# Defocus damping of a grating harmonic by an extended source

## Problem

A KrF projection lens of wavelength $\lambda$ = 248 nm images a grating of equal lines and spaces. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Wavelength | $\lambda$ | 248 nm |
| Grating pitch at the wafer | $p$ | 800 nm |
| Image-side numerical aperture | $\mathrm{NA}$ | 0.5 |
| Partial coherence factor | $\sigma$ | 0.3 |
| Defocus | $z$ | 600 nm |

The model rests on these premises:

- The image space has refractive index 1, and all lengths are measured on the image side.
- The source is a uniform disc whose points are mutually incoherent. Seen in image-side direction sines, its radius is $S=\sigma\,\mathrm{NA}$.
- The mask is thin, with amplitude transmission 1 in the spaces and 0 in the lines. The origin $x=0$ lies at the centre of a space.
- The light is monochromatic and scalar. The lens has no aberrations, and its pupil transmits 1 inside the aperture and 0 outside.
- Intensity is normalised to 1 for a fully clear mask.

**Tasks**

1. Find which diffraction orders contribute to the image.
2. Derive the factor by which defocus multiplies the interference term of orders 0 and 1, in the paraxial approximation. Evaluate its modulus and phase.
3. Find the amplitude of the image harmonic with period $p$, and the intensities at the centres of a space and of a line, in focus and at the given defocus.
4. Find the smallest positive defocus at which the harmonic with period $p$ vanishes.
5. Repeat the calculation of the factor without the paraxial expansion and compare.

## Solution

### 1. Orders that contribute

The mask transmission is a Fourier series $\sum_n a_n e^{2\pi i n x/p}$ with

$$a_n=\frac1p\int_{-p/4}^{p/4}e^{-2\pi i n x/p}\,dx=\frac{\sin(n\pi/2)}{n\pi},\qquad a_0=\frac12 .$$

Hence $a_{\pm1}=1/\pi$, and every even order except order 0 has zero amplitude.

A source point is labelled by its direction sines $(s_x,s_y)$, with $s_x^2+s_y^2\le S^2$. Because the mask is thin, oblique illumination shifts the whole diffraction pattern and leaves the $a_n$ unchanged. Order $n$ therefore crosses the pupil at

$$(s_x+n g,\;s_y),\qquad g=\frac{\lambda}{p}.$$

The two lengths that matter in the pupil are

- $g$ = 248 nm / 800 nm = 0.310,
- $S$ = 0.3 × 0.5 = 0.150.

Over the source disc, the distance of order $n\ne0$ from the pupil centre is at most $|n|g+S$. When $|n|g>S$, it is at least $|n|g-S$. This gives three checks:

- **Orders ±1:** the largest distance is $g+S$ = 0.460, below the aperture of 0.5. These orders pass for every source point, and so does order 0.
- **Orders ±2:** the smallest distance is $2g-S$ = 0.470, also below 0.5. The pupil would pass these orders for part of the source, but their amplitude is zero for equal lines and spaces.
- **Orders ±3:** the smallest distance is $3g-S$ = 0.780, above 0.5. These orders are blocked for every source point, and higher orders lie farther out.

The image is thus formed by orders −1, 0 and 1, with no clipping at the pupil edge.

### 2. The defocus factor for orders 0 and 1

**Phase of one order.** Take the time factor $e^{-i\omega t}$ and count $z$ positive along the direction of propagation, from the focal plane. A plane wave with transverse direction sine $\rho$ acquires the factor

$$\exp\!\left(\frac{2\pi i z}{\lambda}\sqrt{1-\rho^2}\right)\approx \exp\!\left(\frac{2\pi i z}{\lambda}\right)\exp\!\left(-\frac{i\pi z\rho^2}{\lambda}\right).$$

The paraxial approximation replaces $\sqrt{1-\rho^2}$ by $1-\rho^2/2$. The first factor on the right is common to all orders and drops out of the intensity.

**Interference for one source point.** The product of order 1 with the complex conjugate of order 0 is $a_1a_0\,e^{2\pi i x/p}$ times a phase factor. Its exponent contains the difference of the two squared direction sines:

$$-\frac{i\pi z}{\lambda}\left[(s_x+g)^2+s_y^2-s_x^2-s_y^2\right]
=-\frac{i\pi z}{\lambda}\left(g^2+2s_xg\right)
=-\frac{i\pi\lambda z}{p^2}-\frac{2\pi i s_x z}{p}.$$

The coordinate $s_y$ has cancelled. The first term is the same for all source points. The second combines with $e^{2\pi i x/p}$ to give $e^{2\pi i(x-s_xz)/p}$, so a source point at $s_x$ displaces the fringe by $s_xz$ relative to the fringe of the axial point. At the edge of the source the displacement reaches

$$Sz = 0.150\times 600\ \text{nm} = 90\ \text{nm}.$$

**Average over the source.** Since the source points are mutually incoherent, their intensities add. Put $s_x=St$. The strip of the disc at $t$ has length $2S\sqrt{1-t^2}$, and the disc has area $\pi S^2$. The average of the second phase factor is

$$D(u)=\frac{2}{\pi}\int_{-1}^{1}\sqrt{1-t^2}\;e^{-iut}\,dt,\qquad u=\frac{2\pi S z}{p}=\frac{2\pi\sigma\,\mathrm{NA}\,z}{p}.$$

The odd part of the integrand integrates to zero, which leaves $\cos(ut)$. Poisson's integral for the Bessel function,

$$J_1(u)=\frac{u}{\pi}\int_{-1}^{1}\sqrt{1-t^2}\,\cos(ut)\,dt,$$

then gives

$$D(u)=\frac{2J_1(u)}{u},\qquad D(0)=1.$$

Defocus therefore multiplies the interference term of orders 0 and 1 by

$$\boxed{\,e^{-i\varphi}\,\frac{2J_1(u)}{u},\qquad \varphi=\frac{\pi\lambda z}{p^2},\qquad u=\frac{2\pi\sigma\,\mathrm{NA}\,z}{p}\,}$$

**Numbers.** The arguments are

$$u=\frac{2\pi\times 0.150\times 600\ \text{nm}}{800\ \text{nm}}=0.707,$$

$$\varphi=\frac{\pi\times 248\ \text{nm}\times 600\ \text{nm}}{(800\ \text{nm})^2}=0.730\ \text{rad}.$$

The factor has modulus $D(u)$ = 0.939 and phase −0.730 rad. The modulus carries the loss caused by the extent of the source, and the phase is that of the axial source point.

### 3. The image in focus and out of focus

**Harmonic with period $p$.** Two pairs of orders contribute to the term $e^{2\pi i x/p}$: order 1 with order 0, and order 0 with order −1. For the second pair the exponent is

$$-\frac{i\pi z}{\lambda}\left[s_x^2-(s_x-g)^2\right]=+\frac{i\pi\lambda z}{p^2}-\frac{2\pi i s_xz}{p}.$$

Its source average is $e^{+i\varphi}D(u)$. With $a_1=a_{-1}$, the two pairs add to

$$a_0a_1D(u)\left(e^{-i\varphi}+e^{i\varphi}\right)=2a_0a_1D(u)\cos\varphi .$$

**Harmonic with period $p/2$.** Order 1 interferes with order −1. The difference of their squared direction sines is $4s_xg$, so the common phase cancels and the fringe displacement phase doubles. The source average is $D(2u)$.

**Complete image.** Adding the complex conjugate terms and the constant part $a_0^2+2a_1^2$ gives

$$I(x)=B_0+B_1\cos\frac{2\pi x}{p}+B_2\cos\frac{4\pi x}{p},$$

$$B_0=\frac14+\frac{2}{\pi^2},\qquad B_1=\frac{2}{\pi}D(u)\cos\varphi,\qquad B_2=\frac{2}{\pi^2}D(2u).$$

The intensity is $B_0+B_1+B_2$ at the centre of a space and $B_0-B_1+B_2$ at the centre of a line. In units of the clear-mask intensity:

| Quantity | $z$ = 0 | $z$ = 600 nm |
|---|---|---|
| $B_0$ | 0.453 | 0.453 |
| $B_1$ | 0.637 | 0.445 |
| $B_2$ | 0.203 | 0.156 |
| Centre of space | 1.29 | 1.05 |
| Centre of line | 0.0187 | 0.163 |

The harmonic with period $p$ retains the fraction

$$\frac{B_1(z)}{B_1(0)}=D(u)\cos\varphi=0.939\times 0.745=0.699$$

of its in-focus amplitude. Of the two factors, $\cos\varphi$ is the smaller. At this defocus the opposite phases of the two pairs of orders therefore reduce the harmonic more than the extent of the source does.

### 4. The defocus at which the harmonic vanishes

$B_1$ vanishes when either $\cos\varphi$ or $D(u)$ is zero. The first positive zeros of the two factors lie at

$$\varphi=\frac{\pi}{2}:\quad z_0=\frac{p^2}{2\lambda}=\frac{(800\ \text{nm})^2}{2\times 248\ \text{nm}}=1290\ \text{nm},$$

$$J_1(u)=0,\ u=3.83:\quad z_J=\frac{3.83\,p}{2\pi S}=\frac{3.83\times 800\ \text{nm}}{2\pi\times 0.150}=3252\ \text{nm}.$$

The smaller value is the answer: $z_0$ = 1290 nm.

At $z_0$ the interference term of orders 0 and 1 still has the modulus factor $D$ = 0.738. The harmonic vanishes because the contributions of the two pairs, with phases $-\pi/2$ and $+\pi/2$, cancel. The harmonic with period $p/2$ remains, with amplitude $B_2$ = 0.0432. The image at $z_0$ consequently repeats with half the grating pitch, and the centres of lines and spaces are equally bright.

The retained fraction $B_1(z)/B_1(0)=D(u)\cos\varphi$ is compared with its two factors in the figure, in the paraxial approximation and with $\lambda$ = 248 nm, $p$ = 800 nm, $\mathrm{NA}$ = 0.5 and $\sigma$ = 0.3 held fixed. The factor $\cos\varphi$ brings the product to zero at $z_0$, while $D(u)$ falls more slowly and reaches its own first zero only at $z_J$. Between these two defocus values the product is negative, so the harmonic with period $p$ has its maxima at the centres of the lines.

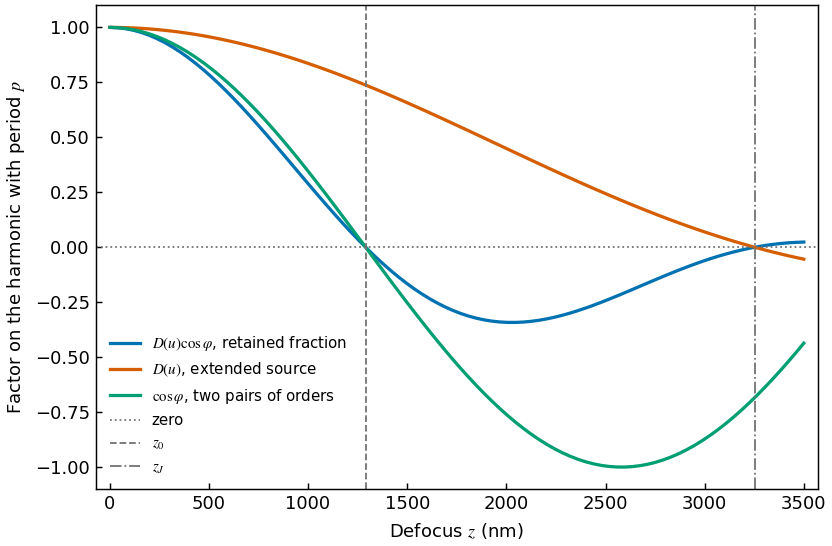

### 5. Comparison without the paraxial expansion

Let $c(s_x,s_y)=\sqrt{1-s_x^2-s_y^2}$. Keeping the square root in the defocus phase, and the same order amplitudes, replaces the factor of part 2 by the source average

$$F=\frac{1}{\pi S^2}\iint_{s_x^2+s_y^2\le S^2}\exp\!\left\{\frac{2\pi i z}{\lambda}\left[c(s_x+g,s_y)-c(s_x,s_y)\right]\right\}ds_x\,ds_y .$$

Numerical integration with the given data yields:

| Quantity | Paraxial | With the square root |
|---|---|---|
| Modulus of the factor | 0.939 | 0.931 |
| Phase of the factor | −0.730 rad | −0.758 rad |
| $B_1(z)/B_1(0)$ | 0.699 | 0.676 |

The last row follows from symmetry. Replacing $(s_x,s_y)$ by $(-s_x,-s_y)$ leaves the source disc and $c$ unchanged, and turns the average for orders 0 and −1 into $F^*$. The two pairs then add to $F+F^*=2\,\mathrm{Re}\,F$, so the retained fraction is $\mathrm{Re}\,F$.

For these data the square root lowers the modulus and increases the size of the phase. Both changes reduce the harmonic, so the paraxial formula overstates the retained fraction by 3.4 %.

## Result

At 600 nm defocus, the paraxial factor on the interference of orders 0 and 1 has modulus 0.939 and phase −0.730 rad. The image harmonic with period 800 nm keeps the fraction 0.699 of its in-focus amplitude, and it first vanishes at a defocus of 1290 nm.